# Kirkwood–Dirac distribution for the initial and final energies of a driven transmon

## Comments on the statement

> **"Initial basis, final basis."**

The transmon is modelled by $d\ge 2$ levels. Before the drive its Hamiltonian has orthonormal eigenstates $|a_i\rangle$ with non-degenerate energies $\varepsilon_i$. After the drive the Hamiltonian has orthonormal eigenstates $|f_j\rangle$ with non-degenerate energies $\varepsilon'_j$. The drive acts as a unitary $U$, and the final states are carried back to the initial time:

$$|b_j\rangle=U^\dagger|f_j\rangle .$$

Write $A_i=|a_i\rangle\langle a_i|$ and $B_j=|b_j\rangle\langle b_j|$. For a state $\rho$ at the initial time, the Born rule gives the initial probabilities $p_i=\langle a_i|\rho|a_i\rangle$ and the final ones

$$p'_j=\langle f_j|U\rho U^\dagger|f_j\rangle=\langle b_j|\rho|b_j\rangle .$$

> **"The distribution."**

$$K_{ij}=\langle b_j|a_i\rangle\langle a_i|\rho|b_j\rangle=\mathrm{Tr}(B_jA_i\rho).$$

Each basis vector enters once as a ket and once as a bra, so its phase cancels. The order of the factors is a convention: exchanging $A_i$ and $B_j$ replaces $K_{ij}$ by its complex conjugate.

> **"The claims."**

1. $\sum_jK_{ij}=p_i$ and $\sum_iK_{ij}=p'_j$.
2. If $p'_j>0$, then $K_{ij}/\sum_kK_{kj}$ is the weak value of $A_i$ for preparation $\rho$ and final outcome $j$. That weak value is defined as $\langle b_j|A_i\rho|b_j\rangle/\langle b_j|\rho|b_j\rangle$.
3. If every $\langle b_j|a_i\rangle\neq0$, the numbers $K_{ij}$ determine $\rho$.
4. $\mathrm{Re}\,K_{ij}\ge-\tfrac18$, and the value $-\tfrac18$ is attained.

## First derivation: completeness and a spectrum

> **"Sum over one index."**

Completeness of the final basis, $\sum_jB_j=1$, gives

$$\sum_jK_{ij}=\mathrm{Tr}(A_i\rho)=p_i .$$

Completeness of the initial basis, $\sum_iA_i=1$, gives

$$\sum_iK_{ij}=\mathrm{Tr}(B_j\rho)=p'_j .$$

> **"The conditional is a weak value."**

Since $K_{ij}=\langle b_j|A_i\rho|b_j\rangle$, division by the second marginal reproduces the definition in claim 2.

The quotient also has a meaning as a pointer shift. Let a pointer have a real, normalised, smooth and rapidly decaying wave function $\varphi(x)$ with mean position zero. Let a coupling displace it by $g$ if level $i$ is occupied. The joint density of reading $x$ and final outcome $j$ is

$$\langle b_j|\varphi(x-gA_i)\,\rho\,\varphi(x-gA_i)|b_j\rangle
=\varphi^2p'_j-g\,(\varphi^2)'\,\mathrm{Re}K_{ij}+O(g^2).$$

Integration over $x$ leaves $p'_j+O(g^2)$, because $\int(\varphi^2)'dx=0$. Integration with weight $x$ leaves $g\,\mathrm{Re}K_{ij}+O(g^2)$, because $-\int x(\varphi^2)'dx=\int\varphi^2dx=1$. The mean reading given outcome $j$ is therefore $g\,\mathrm{Re}(K_{ij}/p'_j)+O(g^2)$.

> **"The state can be recovered."**

Insert one completeness relation on each side of $\rho$:

$$\rho=\sum_{ij}A_i\rho B_j=\sum_{ij}|a_i\rangle\langle a_i|\rho|b_j\rangle\langle b_j| .$$

If no overlap vanishes, the definition gives $\langle a_i|\rho|b_j\rangle=K_{ij}/\langle b_j|a_i\rangle$. Hence

$$\rho=\sum_{ij}K_{ij}\,\frac{|a_i\rangle\langle b_j|}{\langle b_j|a_i\rangle}.$$

> **"The real part is bounded below."**

Fix $i$ and $j$ and drop the indices. Complex conjugation gives $K^*=\mathrm{Tr}(AB\rho)$, so

$$\mathrm{Re}K=\mathrm{Tr}(M\rho),\qquad M=\tfrac12(AB+BA).$$

Choose phases such that $\langle a|b\rangle=c$ with $0\le c\le1$. Then

$$M|a\rangle=\tfrac12\left(c^2|a\rangle+c|b\rangle\right),\qquad
M|b\rangle=\tfrac12\left(c|a\rangle+c^2|b\rangle\right).$$

Adding and subtracting these lines yields

$$M(|a\rangle\pm|b\rangle)=\tfrac12(c^2\pm c)(|a\rangle\pm|b\rangle).$$

For $0<c<1$ the two vectors $|a\rangle\pm|b\rangle$ are non-zero and orthogonal, and they span the space of $|a\rangle$ and $|b\rangle$. On its orthogonal complement $M$ vanishes. The lowest eigenvalue is thus

$$\lambda_-=\tfrac12(c^2-c)=\tfrac12\left(c-\tfrac12\right)^2-\tfrac18 .$$

The formula also covers the ends. At $c=0$, $M=0$; at $c=1$, $M=A$, whose lowest eigenvalue is zero for $d\ge2$. Because $\rho$ is positive with unit trace, $\mathrm{Re}K\ge\lambda_-\ge-\tfrac18$. Equality holds for $c=\tfrac12$ and the pure state $|a\rangle-|b\rangle$, whose squared norm is $2(1-c)=1$.

## Second derivation: response to a filter, and a reflection

> **"Tag the initial levels."**

Before the drive, multiply the amplitude of level $i$ by $e^{z_i}$, with $z_i=x_i+iy_i$ (the factor $i$ in front of $y_i$ is the imaginary unit). The operator is $W=\sum_ie^{z_i}A_i$. Define

$$F_j(z)=\langle b_j|W\rho W^\dagger|b_j\rangle .$$

For $x_i\le0$ one has $W^\dagger W\le1$, so $F_j$ is the joint probability of passing the filter and ending in level $j$. With $\partial_{z_i}=\tfrac12(\partial_{x_i}-i\,\partial_{y_i})$, the factor $W$ is differentiated and $W^\dagger$, which depends on $z_i^*$, is not. At $z=0$,

$$\partial_{z_i}F_j=\langle b_j|A_i\rho|b_j\rangle=K_{ij}.$$

> **"Marginals as two special filters."**

If all $z_i$ equal one number $z$, then $W=e^z$ and $F_j=e^{z+z^*}p'_j$. By the chain rule the derivative with respect to $z$ at zero is $\sum_iK_{ij}$, and the explicit form gives $p'_j$.

If the final level is not recorded, the orthogonality of the $A_i$ gives

$$\sum_jF_j=\mathrm{Tr}(W^\dagger W\rho)=\sum_ie^{z_i+z_i^*}p_i .$$

Its derivative with respect to $z_i$ at zero is $p_i$, so $\sum_jK_{ij}=p_i$.

> **"The conditional as a relative response."**

For $p'_j>0$,

$$\left.\partial_{z_i}\ln F_j\right|_{z=0}=\frac{K_{ij}}{p'_j}=\frac{\langle b_j|A_i\rho|b_j\rangle}{\langle b_j|\rho|b_j\rangle}.$$

This is the weak value. A change of attenuation $x_i$ changes $\ln F_j$ at the rate of twice its real part; a change of phase $y_i$ does so at the rate of minus twice its imaginary part.

> **"Recovery by orthogonality."**

Put $D_{ij}=B_jA_i$, so that $K_{ij}=\mathrm{Tr}(D_{ij}\rho)$. Then

$$\mathrm{Tr}(D_{ij}D_{kl}^\dagger)=\mathrm{Tr}(B_jA_iA_kB_l)=\delta_{ik}\delta_{jl}\,|\langle a_i|b_j\rangle|^2 .$$

If no overlap vanishes, the $D_{ij}^\dagger$ are $d^2$ non-zero, mutually orthogonal operators in a space of dimension $d^2$. They form a basis, and the expansion coefficients follow by projection:

$$\rho=\sum_{ij}\frac{K_{ij}}{|\langle a_i|b_j\rangle|^2}\,A_iB_j .$$

> **"The bound from a reflection."**

Take a pure state $|\psi\rangle$ first and again drop the indices. The operator $S=A-(1-A)$ satisfies $S=S^\dagger$ and $S^2=1$, so it preserves norms. With $A=\tfrac12(1+S)$ and $p'=\langle\psi|B|\psi\rangle$,

$$K=\langle\psi|BA|\psi\rangle=\tfrac12\left(p'+\langle B\psi|S\psi\rangle\right).$$

The vector $B|\psi\rangle$ has norm $\sqrt{p'}$, and $S|\psi\rangle$ has norm one. The Cauchy–Schwarz inequality gives

$$\mathrm{Re}K\ge\tfrac12\left(p'-\sqrt{p'}\right)=\tfrac12\left(\sqrt{p'}-\tfrac12\right)^2-\tfrac18\ge-\tfrac18 .$$

A mixed state is a convex sum of pure states and $K$ is linear in $\rho$, so the bound $-\tfrac18$ carries over. To see that it is reached, take $\langle a|b\rangle=\tfrac12$ and $|\psi\rangle=|a\rangle-|b\rangle$. This vector is normalised, with $\langle a|\psi\rangle=\tfrac12$ and $\langle\psi|b\rangle=-\tfrac12$. Therefore $K=\tfrac12\cdot\tfrac12\cdot(-\tfrac12)=-\tfrac18$.

## Comments on a two-pulse example

> **"A pulse that reaches the bound."**

Consider a model transmon with two levels $|0\rangle,|1\rangle$, an assumed level spacing $E$ of 0.02 meV and the same Hamiltonian before and after the pulse. In the rotating frame, a resonant pulse is assumed to act through $\tfrac12\hbar\Omega(|0\rangle\langle1|+|1\rangle\langle0|)$, with an assumed $\Omega$ of 0.1 ns$^{-1}$. The energy projectors are diagonal and hence equal in both frames. For duration $t$ and $\theta=\Omega t$,

$$U=\cos\tfrac\theta2-i\sin\tfrac\theta2\,(|0\rangle\langle1|+|1\rangle\langle0|).$$

One such pulse prepares $|\psi\rangle=U|0\rangle$; a second, identical one is the drive under study. Inserting $|b_j\rangle=U^\dagger|j\rangle$ gives

$$K_{00}=\tfrac12\cos\theta(1+\cos\theta),\quad K_{10}=-\tfrac12\cos\theta(1-\cos\theta),\quad K_{01}=K_{11}=\tfrac12\sin^2\theta .$$

$K_{00}$ is least at $\cos\theta=-\tfrac12$. The choice $\theta=2\pi/3$ needs a pulse of 20.9 ns and produces this table:

| | final 0 | final 1 | sum |
|---|---|---|---|
| initial 0 | $-1/8$ | $3/8$ | $1/4$ |
| initial 1 | $3/8$ | $3/8$ | $3/4$ |
| sum | $1/4$ | $3/4$ | $1$ |

The weak value of $A_0$ given final level 0 is $(-\tfrac18)/\tfrac14=-\tfrac12$, outside the interval from 0 to 1 that holds the eigenvalues of $A_0$. The overlaps have moduli $\tfrac12$ and $\tfrac{\sqrt3}{2}$, so the table determines the state.

The negative entry changes place at $\theta=\pi/2$: $K_{10}$ lies below zero for smaller angles and $K_{00}$ for larger ones, and each touches the bound $-\tfrac18$ once. The curves show the entries $K_{ij}$ against the pulse angle $\theta$, which is the same for the preparing pulse and the drive, with $|0\rangle$ as the state before both. The vertical line marks the angle used in the table.

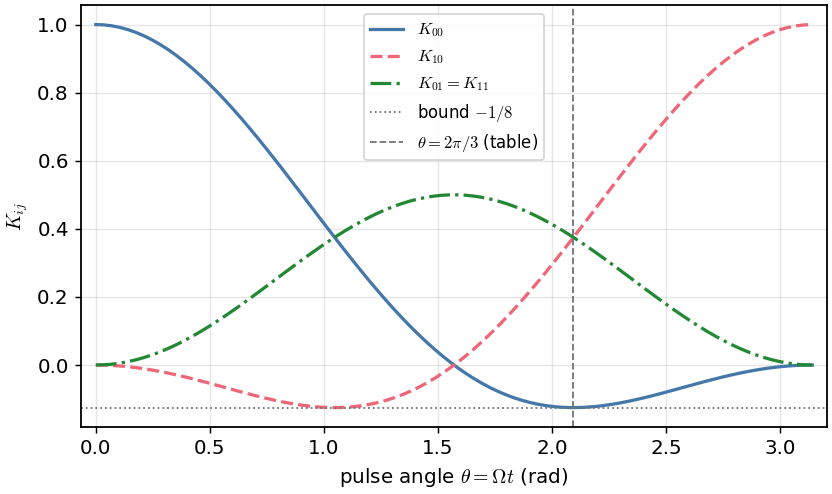

> **"Mean energy change."**

By the marginals,

$$\sum_{ij}K_{ij}(\varepsilon'_j-\varepsilon_i)=\sum_jp'_j\varepsilon'_j-\sum_ip_i\varepsilon_i ,$$

which is the change of mean energy under the undisturbed drive. In the table it is $E(K_{01}-K_{10})=0$. If the initial energy is instead measured projectively before the drive, the joint probabilities are $p_i|\langle b_j|a_i\rangle|^2$. The mean change is then $E(\tfrac14\cdot\tfrac34-\tfrac34\cdot\tfrac34)=-\tfrac38E$, or −0.00750 meV in this model.

## What each route assumes

**Shared premises.** Both use a finite number of levels, complete orthonormal energy bases, unitary driving and the Born rule. Weak values require $p'_j>0$, and the recovery of $\rho$ uses non-zero overlaps.

**First route.** The bound uses rank-one projectors, which non-degenerate energies supply. It yields the lowest value for a given overlap, $\tfrac12(c^2-c)$. The pointer reading further assumes the stated wave function and first order in $g$.

**Second route.** The response formula assumes that amplitudes of the initial levels can be attenuated and shifted in phase before the drive. The inequality uses that $A$ and $B$ are orthogonal projectors, whatever their rank, so it also covers degenerate levels with $K=\mathrm{Tr}(BA\rho)$. For pure states it yields a bound at given final probability, $\tfrac12(p'-\sqrt{p'})$, without reference to the overlap.